\noindent Dear Clara,

The zinc for your oxide channels is sputtered in argon at 4 Pa onto a warm substrate, and part of the zinc that strikes the substrate leaves it again. You want two numbers: the probability $s$ that a striking atom stays for good, and the mean distance $\bar x$ from the target at which sputtered atoms reach thermal energy. Both follow from the fraction of emitted atoms that ends on the substrate, read at several target--substrate gaps $d$.

\paragraph{The readings.} The following values are made for this exercise and rounded as data are. Here $f$ is the number of zinc atoms retained on the substrate divided by the number emitted by the target. An atom that falls back on the target and is sputtered again counts as a new emission.

\begin{center}
\begin{tabular}{cc}
$d$ (mm) & $f$ \\ \hline
40 & 0.374 \\
60 & 0.281 \\
80 & 0.229 \\
100 & 0.190 \\
120 & 0.164
\end{tabular}
\end{center}

Each $f$ has an independent relative standard error $r$ of 1 per cent, rounding included. The count of emitted atoms has a further relative standard error $g$ of 3 per cent, common to all five readings. The gas temperature is $T=$ 400 K with a standard error of 10 K, and the pressure $p$ has a standard error of 0.05 Pa. These conditions belong to the exercise too.

\paragraph{Premises.} The plates are wide compared with the gap, so one coordinate $z$ suffices, with the target at $z=0$ and the substrate at $z=d$. Every emitted atom thermalises in the gas before it reaches the substrate, and the distribution of thermalisation positions $x$ is the same at all five gaps. Afterwards the atom diffuses with a constant coefficient $D$ at temperature $T$. Zinc is a trace in the argon, there is no gas flow, and atoms are lost at the two surfaces alone. The target is assumed to retain every zinc atom that returns to it; I relax this near the end.

\paragraph{What a partly sticking wall does.} Let $n$ be the zinc density at a wall, $J$ the net flux into the wall and $c$ the velocity component towards it. To first order in the density gradient I take the velocity distribution of the incoming atoms as $F_0(1+ac)$, where $F_0$ is the Maxwell distribution and $a$ is a constant. The net flux of this form is the integral of $ac^2F_0$ over all velocities. That integrand is even in $c$, so the incoming half of velocity space contributes $J/2$. The isotropic part contributes the usual one-way flux $n\bar v/4$, with $\bar v=\sqrt{8k_{\mathrm B}T/(\pi m)}$ and $m$ the mass of a zinc atom. Hence
\begin{equation}
J_{\mathrm{in}}=\frac{n\bar v}{4}+\frac{J}{2}.
\end{equation}
A fraction $s$ of the striking atoms stays, so $J=sJ_{\mathrm{in}}$. Eliminating $J_{\mathrm{in}}$ gives
\begin{equation}
J=\frac{s\,\bar v}{2(2-s)}\,n=\frac{D}{b}\,n,
\qquad
b=\frac{2D}{\bar v}\,\frac{2-s}{s}.
\label{eq:wall}
\end{equation}
The length $b$ says how far behind the wall the straight density profile extrapolates to zero. I write $b_t$ and $b_s$ for target and substrate, and $\ell=2D/\bar v$ for the value of $b$ at complete sticking.

\paragraph{Where a thermalised atom ends.} Feed atoms steadily into the plane $z=x$, at a rate of one per unit area and time. On either side of the plane the flux is constant, so the density is linear. With $J_t$ and $J_s$ the fluxes into target and substrate, Eq.~(\ref{eq:wall}) fixes both lines:
\begin{equation}
n=\frac{J_t}{D}(z+b_t)\quad(z<x),\qquad
n=\frac{J_s}{D}(d-z+b_s)\quad(z>x).
\end{equation}
The density is continuous at $z=x$, and $J_t+J_s=1$. Therefore $(1-J_s)(x+b_t)=J_s(d-x+b_s)$. The flux $J_s$ is the fraction of the supply that ends on the substrate, which is the arrival probability
\begin{equation}
P(x)=\frac{x+b_t}{d+b_t+b_s}.
\label{eq:P}
\end{equation}
It includes all returns to the gas after unsuccessful strikes. Since $P$ is linear in $x$, averaging over the thermalisation positions replaces $x$ by its mean $\bar x$. The width and shape of the distribution drop out.

\paragraph{A straight line in the gap.} Put $A=\bar x+b_t$ and $B=b_t+b_s$. Then
\begin{equation}
\frac1f=\frac{d+B}{A}.
\label{eq:line}
\end{equation}
A plot of $1/f$ against $d$ has slope $1/A$ and meets the $d$ axis at $-B$. From the definition of $b$,
\begin{equation}
B=2\ell\left(\frac1{s_t}+\frac1s-1\right),
\label{eq:B}
\end{equation}
where $s_t$ is the sticking probability on the target. For $s_t=1$ the two unknowns separate:
\begin{equation}
s=\frac{2\ell}{B},\qquad \bar x=A-\ell .
\label{eq:answer}
\end{equation}
The line supplies $A$ and $B$; the length $\ell$ has to come from the gas.

\paragraph{The length $\ell$.} I treat zinc and argon atoms as hard spheres with an assumed collision diameter $\sigma$ of 0.35 nm and an assumed standard error of 0.01 nm. Let $M$ be the argon mass, $\mu=mM/(m+M)$ the reduced mass and $N=p/(k_{\mathrm B}T)$ the argon density. A zinc population drifting at a small velocity $w$ has relative velocities $\mathbf g$ with a Maxwell distribution multiplied by $1+\mu\,\mathbf g\cdot\mathbf w/(k_{\mathrm B}T)$. Hard-sphere scattering is isotropic in the centre-of-mass frame, so a collision takes away the momentum $\mu\mathbf g$ on average. The drag per atom is then $\zeta w$, with
\begin{equation}
\zeta=N\pi\sigma^2\,\frac{\mu^2\langle g^3\rangle}{3k_{\mathrm B}T},
\qquad
\langle g^3\rangle=8\sqrt{\frac2\pi}\left(\frac{k_{\mathrm B}T}{\mu}\right)^{3/2}.
\end{equation}
The Einstein relation $D=k_{\mathrm B}T/\zeta$ yields the first Chapman--Enskog approximation,
\begin{equation}
D=\frac{3}{8N\sigma^2}\sqrt{\frac{k_{\mathrm B}T}{2\pi\mu}} .
\end{equation}
Division by $\bar v/2$ cancels the thermal speeds:
\begin{equation}
\ell=\frac{3k_{\mathrm B}T}{16\,p\,\sigma^2}\sqrt{1+\frac mM}.
\label{eq:ell}
\end{equation}
With $m=$ 65.38 amu and $M=$ 39.95 amu, the model has $D=$ 0.617 m$^2$/s, $\bar v=$ 360 m/s and $\ell=$ 3.43 mm.

\paragraph{Fitting the line.} A relative error $r$ in $f_i$ gives $1/f_i$ the standard error $r/f_i$. With $\alpha=B/A$ and $\beta=1/A$, weighted least squares therefore minimises
\begin{equation}
Q=\sum_i\bigl[1-f_i(\alpha+\beta d_i)\bigr]^2 .
\end{equation}
Define $W_k=\sum_i f_i^2d_i^k$ and $Y_k=\sum_i f_id_i^k$. Setting the two derivatives of $Q$ to zero gives $W_0\alpha+W_1\beta=Y_0$ and $W_1\alpha+W_2\beta=Y_1$, whose solution is
\begin{equation}
B=\frac{W_2Y_0-W_1Y_1}{W_0Y_1-W_1Y_0},\qquad
A=\frac{W_0W_2-W_1^2}{W_0Y_1-W_1Y_0}.
\label{eq:fit}
\end{equation}
The numerators and denominators are differences of similar products, so the sums need their digits. With lengths in mm they are $W_0=$ 0.334274, $W_1=$ 21.3655, $W_2=$ 1591.986, $Y_0=$ 1.238 and $Y_1=$ 88.82. They lead to
\begin{equation}
A=23.4\ \mathrm{mm},\qquad B=22.6\ \mathrm{mm}.
\end{equation}
The largest relative deviation of a reading from the line is 0.64 per cent, which is below $r$. The sum $Q/r^2$ is 0.89, while its expectation for five readings and two fitted parameters is 3. The readings thus give no ground to reject the line.

Equation~(\ref{eq:answer}) now gives the two parameters:
\begin{equation}
s=0.304,\qquad \bar x=19.9\ \mathrm{mm}.
\end{equation}
Both rest on the assumed $\sigma$ and are results of the model.

The readings of $1/f$ follow the fitted line and all lie above the line for complete sticking on the substrate, $s=1$. Both lines are drawn against the gap $d$ for $s_t=1$, with $A=$ 23.4 mm and $\ell=$ 3.43 mm held fixed, so they are parallel. The fitted line meets the $d$ axis at $-B=$ −22.6 mm, the other at $-2\ell=$ −6.86 mm, and the ratio of these two distances from $d=0$ is what gives $s$.

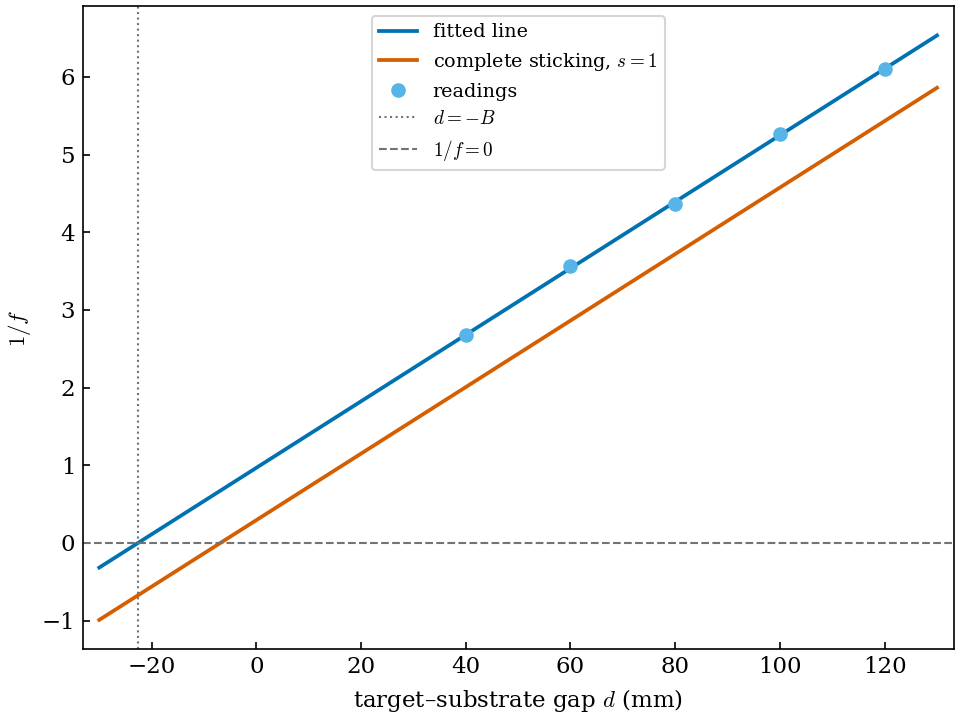

\paragraph{How the reading errors reach the line.} Let $f_i$ change by the small fraction $\varepsilon_i$, so that $1/f_i$ changes by $-\varepsilon_i/f_i$. The weights change as well, but that change multiplies the distance of the points from the line. For points on the line it vanishes to first order, so the weights may be held fixed. Introduce the weighted mean gap, the spread and the height of the line at the mean gap:
\begin{equation}
\bar d=\frac{W_1}{W_0},\qquad
S=W_2-\frac{W_1^2}{W_0},\qquad
\bar y=\alpha+\beta\bar d .
\end{equation}
Then
\begin{equation}
\delta\bar y=-\frac1{W_0}\sum_i f_i\varepsilon_i,\qquad
\delta\beta=-\frac1S\sum_i f_i(d_i-\bar d)\varepsilon_i .
\end{equation}
Their variances are $r^2/W_0$ and $r^2/S$. Their covariance is proportional to $\sum_i f_i^2(d_i-\bar d)$, which is zero by the definition of $\bar d$. From $A=1/\beta$ and $B=\bar y/\beta-\bar d$ follow
\begin{equation}
\delta A=-A^2\,\delta\beta,\qquad
\delta B=A\,\delta\bar y-A(\bar d+B)\,\delta\beta ,
\end{equation}
and hence the standard errors and the covariance
\begin{equation}
u_A=\frac{rA^2}{\sqrt S},\qquad
u_B=rA\sqrt{\frac1{W_0}+\frac{(\bar d+B)^2}{S}},\qquad
C_{AB}=\frac{r^2A^3(\bar d+B)}{S}.
\label{eq:uAB}
\end{equation}
The second term under the root is the cost of extrapolating from $\bar d$ back to $-B$. Here it is 11 times the first. The numbers are $u_A=$ 0.36 mm and $u_B=$ 1.4 mm.

The common error of the emission count behaves differently. It multiplies every $f_i$ by the same factor, which multiplies $A$ by that factor and leaves $B$ unchanged, as Eq.~(\ref{eq:fit}) shows. So $s$ does not depend on this common factor. The position $\bar x$ does need the calibration.

\paragraph{How they reach $s$ and $\bar x$.} Equation~(\ref{eq:ell}) has $\ell\propto T/(p\sigma^2)$. For independent errors,
\begin{equation}
\left(\frac{u_\ell}{\ell}\right)^2=\left(\frac{u_T}{T}\right)^2+\left(\frac{u_p}{p}\right)^2+4\left(\frac{u_\sigma}{\sigma}\right)^2 ,
\end{equation}
which makes $u_\ell/\ell$ equal to 6.4 per cent. The differentials of Eq.~(\ref{eq:answer}) are $\delta s/s=\delta\ell/\ell-\delta B/B$ and $\delta\bar x=\delta A-\delta\ell$. Consequently
\begin{equation}
u_s=s\sqrt{\left(\frac{u_\ell}{\ell}\right)^2+\left(\frac{u_B}{B}\right)^2},\qquad
u_{\bar x}=\sqrt{u_A^2+g^2A^2+u_\ell^2}.
\end{equation}
The final statement with standard errors is
\begin{equation}
s=0.304\pm 0.027,\qquad
\bar x=(19.9\pm 0.8)\ \mathrm{mm}.
\end{equation}
The two errors are linked, because $B$ and $A$ come from one line and $\ell$ enters both results:
\begin{equation}
\mathrm{cov}(s,\bar x)=-s\left(\frac{u_\ell^2}{\ell}+\frac{C_{AB}}{B}\right).
\end{equation}
The correlation coefficient is −0.49. If the true $s$ is above the estimate, $\bar x$ therefore tends to be below its own.

\paragraph{If the target does not retain everything.} For general $s_t$, Eq.~(\ref{eq:B}) and the definition of $A$ give
\begin{equation}
\frac1s=\frac{B}{2\ell}+1-\frac1{s_t},\qquad
\bar x=A-\ell\,\frac{2-s_t}{s_t}.
\end{equation}
An assumed $s_t$ of 0.9 in place of 1 raises $s$ to 0.314 and lowers $\bar x$ to 19.2 mm. Both shifts are smaller than the standard errors above. Equation~(\ref{eq:line}) contains two combinations of lengths, so further gaps sharpen $A$ and $B$ but cannot determine $s_t$ as a third unknown.

\paragraph{What to repeat.} If the whole series is repeated $k$ times with independent reading errors, $r$ becomes $r/\sqrt k$ and $u_B$ falls by the same factor. The share from $\ell$ stays. To bring $u_B/B$ down to half of $u_\ell/\ell$ takes
\begin{equation}
k=\left(\frac{2\,u_B/B}{u_\ell/\ell}\right)^2=3.8,
\end{equation}
so four series do it, and $u_s$ is then 0.021. However many series you add, $u_s$ stays above $s\,u_\ell/\ell=$ 0.019 until $T$, $p$ or $\sigma$ is known better.

\paragraph{The values behind the table.} I made the readings from Eq.~(\ref{eq:P}) with $s=$ 0.3, $\bar x=$ 20 mm, $s_t=1$ and the $\ell$ found above, then added scatter and rounded. Both inferred values lie within one standard error of these.

\medskip
\noindent Yours,\\
Henrik